**Examiner:** In atomic units, relativity adds roughly $\Delta p=\alpha^2(Z/r)^{3/2}/(2\sqrt2)$ to the local momentum of a barely bound s electron. Here $\alpha\approx0.0073$. The map compares this with the unexpanded expression in a screened model potential. Accept a 10 % excess. Where may you use the formula for silver?

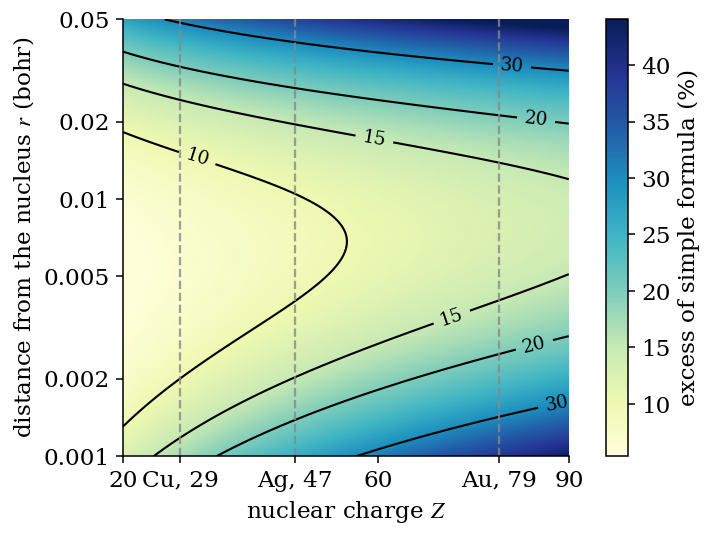

**Student:** Below about 0.01 bohr, where silver's dashed line meets the upper branch of the 10 contour. Farther out, the other electrons screen the nucleus, and the formula ignores them. Closer in, it only gets better.

**Examiner:** Follow that line down to the bottom edge.

**Student:** It crosses 10 again, near 0.004 bohr, then 15 and 20. Screening can't be the cause there. The formula is the first term of an expansion in $\alpha^2Z/r$, and at 0.001 bohr that is $0.0073^2\times47/0.001\approx2.5$. It isn't small. So silver's range is 0.004 to 0.01 bohr.

**Examiner:** And for heavier atoms?

**Student:** The two limits close in on each other. Where the 10 contour turns back, they meet, and beyond that charge no distance qualifies. Gold lies beyond it.

**Examiner:** What tolerance would rescue gold?

**Student:** 15 %, between roughly 0.004 and 0.014 bohr.